# Equivalent disturb time of a program staircase

## String, pulses, conventions

Model system: a planar NAND string of $N$ floating-gate cells. The cell of interest sits on the selected word line, and its string is inhibited.

- Program pulses $k=1,\dots,M$: rectangular, length $t$, gate voltage $V_k=V_1+(k-1)h$.
- The other $N-1$ gates rise to the same pass voltage $V_p$ in every pulse.
- The channel floats as one node. It starts each pulse at the same potential and stays at its boosted value during the pulse.
- $D$ is the threshold shift of the inhibited cell, with $D=0$ before pulse 1. No charge is lost between pulses.
- $u_k$ is the gate-to-channel voltage of the cell in pulse $k$.
- At fixed stored charge, the injection rate rises tenfold per $S$ volts of $u$.
- $a$ is the value of $dD/dt$ at $u=u_M$ and $D=0$: the fresh-cell rate at the last pulse's voltage.

**Channel boost.** Each gate couples to the channel through $C_g$, and each cell adds a stray capacitance $C_s$ to fixed potentials. Let $v_k$ be the rise of the channel in pulse $k$. Charge conservation on the floating channel reads

$$(N-1)C_g(V_p-v_k)+C_g(V_k-v_k)=N C_s v_k .$$

With $r=C_g/(C_g+C_s)$ this gives

$$v_k=\frac{r}{N}\left[(N-1)V_p+V_k\right].\tag{1}$$

One volt on the program gate lifts the channel by $r/N$ volts. A step $h$ therefore raises $u$ by $h(1-r/N)$, and

$$u_k-u_M=-(M-k)\,h\left(1-\frac rN\right).\tag{2}$$

**Numbers for the setting.**

| Quantity | Value | Status |
|---|---|---|
| cells $N$ | 32 | given |
| pulses $M$ | 20 | given |
| pulse length $t$ | 10 µs | given |
| step $h$ | 0.3 V | given |
| boost ratio $r$ | 0.8 | assumed |
| $S$ | 1.0 V per decade | assumed |
| fresh-cell rate $a$ | 0.05 V/µs | assumed |

All shifts below are results of this model.

## Wrong attempt

**This attempt is wrong. Its answer must not be used.**

Task: find the threshold shift of the inhibited cell after the staircase.

**W1.** By (2), the fresh-cell rate in pulse $k$ is $a\,q^{M-k}$, with

$$q=10^{-h(1-r/N)/S}.$$

**W2.** Each pulse contributes its fresh-cell rate times $t$:

$$D=\sum_{k=1}^{M}a\,q^{M-k}\,t .$$

**W3.** The geometric sum gives

$$D=a\,t_{\rm eq},\qquad t_{\rm eq}=t\,\frac{1-q^M}{1-q}.$$

**W4.** Here $q=$ 0.510 and $t_{\rm eq}=$ 20.4 µs, so the attempt reports $D=$ 1.02 V.

## Symptom

Test the answer against the tunnel field that it implies.

Let the floating gate couple to the control gate through $C_c$ and to the channel through $C_t$. With potentials $V_f$, $V_g$, $V_{ch}$ and stored charge $Q$,

$$Q=C_c(V_f-V_g)+C_t(V_f-V_{ch}).$$

At threshold $V_f$ and $V_{ch}$ have fixed values, so a change $\Delta Q$ shifts the threshold by $D=-\Delta Q/C_c$. Write $Q=Q_0-C_cD$ and $u=V_g-V_{ch}$. The voltage across the tunnel oxide is then

$$V_f-V_{ch}=\frac{C_c\,(u-D)+Q_0}{C_c+C_t}.\tag{3}$$

Premise: injection runs between channel and floating gate, and its rate is set by this voltage. A shift $D$ then acts on the rate like a gate voltage lowered by $D$, and the rate carries the factor $10^{-D/S}$.

Now take the attempt's own sum over the first $M-1$ pulses:

$$a\,t\,\frac{q-q^M}{1-q}= \text{accumulated shift before the last pulse}.$$

Its value is 0.520 V. By (3), the last pulse would start at 0.302 of the fresh-cell rate. The attempt gave that pulse the full fresh-cell rate for its whole length. The answer contradicts the rate used to obtain it.

## Faulty line

**W2** is the faulty line. It multiplies each pulse length by a rate evaluated at $D=0$, although earlier pulses, and the earlier part of the same pulse, have already lowered the tunnel field.

W1 stands, since it states fresh-cell rates. The geometric sum in W3 is correct algebra. The error lies in reading $a\,t_{\rm eq}$ as the shift.

## Mended derivation

**Step 1: rate with feedback.** From (2) and (3), during pulse $k$

$$\frac{dD}{d\tau}=a\,q^{M-k}\,10^{-D/S},\qquad 0\le\tau\le t.\tag{4}$$

**Step 2: one pulse.** Separate the variables and integrate from $D_{k-1}$ to $D_k$:

$$\frac{S}{\ln 10}\left(10^{D_k/S}-10^{D_{k-1}/S}\right)=a\,t\,q^{M-k}.\tag{5}$$

The quantity that adds from pulse to pulse is $10^{D/S}$, not $D$.

**Step 3: all pulses.** Sum (5) over $k$. The left side telescopes, and $D_0=0$:

$$\frac{S}{\ln 10}\left(10^{D_M/S}-1\right)=a\,t\,\frac{1-q^M}{1-q}=a\,t_{\rm eq}.$$

Hence

$$\boxed{D_M=S\log_{10}\!\left(1+\frac{\ln 10}{S}\,a\,t_{\rm eq}\right)}\tag{6}$$

**Step 4: what the equivalent time means.** Hold the last pulse's voltage on a fresh cell for a time $T$. Equation (4) with $k=M$ gives

$$D(T)=S\log_{10}\!\left(1+\frac{\ln 10}{S}\,a\,T\right).$$

This function increases with $T$, so it equals (6) at $T=t_{\rm eq}$ and at no other time. Under rate law (4) the equivalent time thus holds for large shifts too. What requires a small shift is the conversion $D\approx a\,t_{\rm eq}$.

**Step 5: small-shift limit.** For $a\,t_{\rm eq}\ll S/\ln 10$, expanding the logarithm in (6) to first order returns $D_M=a\,t_{\rm eq}$, the wrong attempt's formula.

$T$, the time for which a fresh cell is held at the last pulse's voltage, is varied here for the shift $D(T)$ of Step 4 and its small-shift limit $aT$, with $a=$ 0.05 V/µs and $S=$ 1.0 V held fixed. The two curves leave the origin with the same slope, then $D(T)$ bends away below the straight line. At the marked time $T=t_{\rm eq}$ the line reads 1.02 V, while the curve with feedback reads 0.525 V.

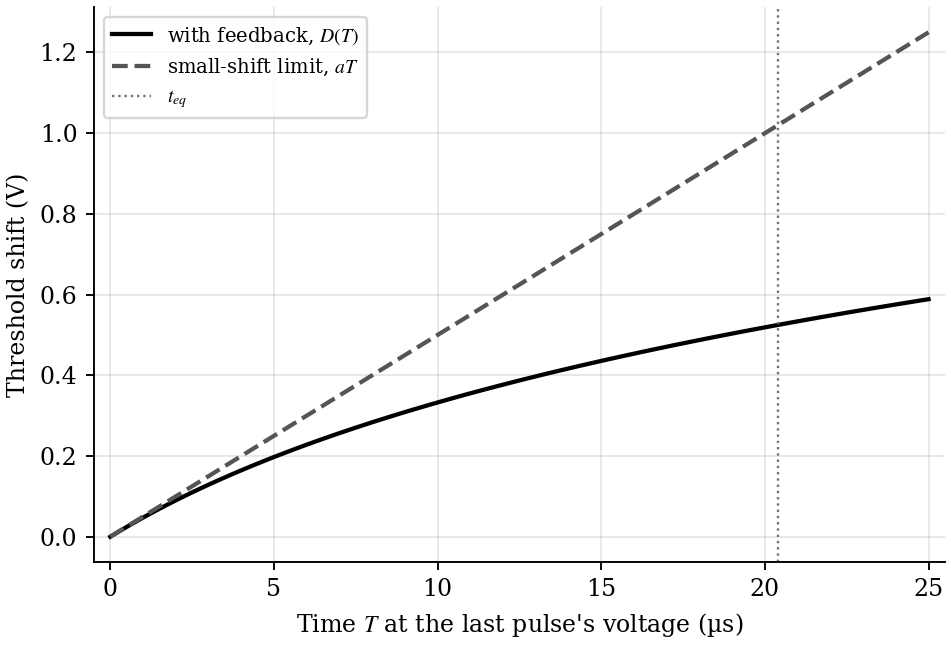

## Size of the error

Equation (6) gives $D_M=$ 0.525 V, against 1.02 V from the wrong attempt. The excess is 0.495 V, or 94.4 % of the correct model value.

The same comparison after $k$ pulses uses the partial sum

$$W_k=a\,t\,q^{M-k}\,\frac{1-q^k}{1-q},\qquad D_k=S\log_{10}\!\left(1+\frac{\ln 10}{S}W_k\right).$$

| After pulse | Plain sum $W_k$ (V) | With feedback $D_k$ (V) |
|---|---|---|
| 10 | 0.0012 | 0.0012 |
| 15 | 0.0352 | 0.0338 |
| 19 | 0.5202 | 0.3420 |
| 20 | 1.0202 | 0.5249 |

**Repeat the symptom test.** The rate falls during a pulse as $D$ grows. The mean rate in the last pulse must therefore lie between its final and initial values:

- initial rate, $a\,10^{-D_{19}/S}$: 0.0227 V/µs;
- mean rate, $(D_{20}-D_{19})/t$: 0.0183 V/µs;
- final rate, $a\,10^{-D_{20}/S}$: 0.0149 V/µs.

The mended result passes.

**The slip in reverse.** Dividing the correct shift by the fresh-cell rate gives a time of 10.5 µs, shorter than $t_{\rm eq}=$ 20.4 µs. The correct inversion of (6) is

$$t_{\rm eq}=\frac{S}{a\ln 10}\left(10^{D_M/S}-1\right).$$

## When the plain sum suffices

Let $x=(\ln 10/S)\,W$, where $W$ is the plain sum. The ratio of plain sum to correct shift is

$$\rho(x)=\frac{x}{\ln(1+x)}.$$

For $x>0$, $\ln(1+x)<x$, so $\rho>1$: the plain sum overstates the disturb. Its derivative has the sign of $\ln(1+x)-x/(1+x)$. This difference vanishes at $x=0$ and has the positive slope $x/(1+x)^2$, so $\rho$ increases with $x$.

Allow an overstatement of 5 %. Solving $\rho(x)=1+$ 0.05 gives $x=$ 0.102, hence

$$W_{\rm lim}=\frac{xS}{\ln 10},$$

which is 0.0441 V here. The staircase meets this limit after pulse 15 and breaks it after pulse 16.

## Problems

**1. Repeated staircases.** The inhibited cell undergoes 4 identical staircases under the same premises. Find its total shift.

*Solution.* Equation (5) telescopes through all $P$ staircases, and each adds $a\,t_{\rm eq}$ on the right:

$$D=S\log_{10}\!\left(1+\frac{\ln 10}{S}\,P\,a\,t_{\rm eq}\right).$$

The result is 1.02 V. The plain sum would give 4.08 V.

**2. Higher pass voltage.** By how much must $V_p$ rise for the plain sum over one full staircase to meet the 5 % limit?

*Solution.* By (1), an increase $\Delta V_p$ lifts the channel by $r(N-1)\Delta V_p/N$ in every pulse. All $u_k$ fall by this amount. Their differences stay the same, so $q$ and $t_{\rm eq}$ do too, while $a$ is multiplied by $10^{-r(N-1)\Delta V_p/(NS)}$. Setting the new plain sum equal to $W_{\rm lim}$ gives

$$\Delta V_p=\frac{N S}{r(N-1)}\log_{10}\frac{a\,t_{\rm eq}}{W_{\rm lim}}.$$

The required increase is 1.76 V. This condition concerns the inhibited cell on the selected word line.